# Find the clock in a plot without a time axis

A simulated silicon wafer oxidises in dry oxygen, in a model with round parameter values. The enhancement $E$ is the part of the growth rate $dx/dt$ that exceeds the linear-parabolic law.

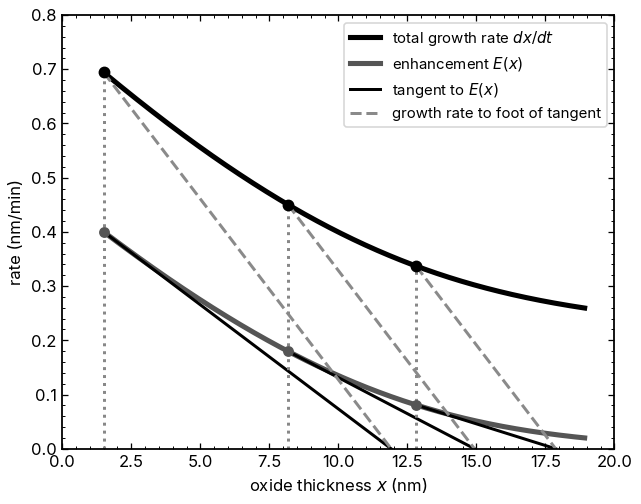

**Your task:** Does $E$ fall exponentially with thickness $x$ or with time $t$ during this run? Find the decay constant.

## Line of reasoning

Follow each thin black tangent from its grey dot to the axis. Its horizontal reach is the local decay length, $\ell=-E/(dE/dx)$. An exponential in thickness would give all three tangents the same reach. Compare them: they don't have it.

Now convert length to time. Since $dE/dt=(dE/dx)(dx/dt)$,

$$\frac{\ell}{dx/dt}=-\frac{E}{dE/dt}=\tau .$$

Each dashed line has this ratio built in: it drops by $dx/dt$ over the distance $\ell$, so its slope is $-1/\tau$. The directions of the three dashed lines therefore settle the question: $E$ decays exponentially in time.

For the constant, take the middle dashed line. It starts at 0.45 nm/min; read its horizontal reach and divide. You should get $\tau\approx15$ min.

This is how $E$ fades during the run, not why: a law with the same $E(x)$, driven by thickness alone, would produce identical growth.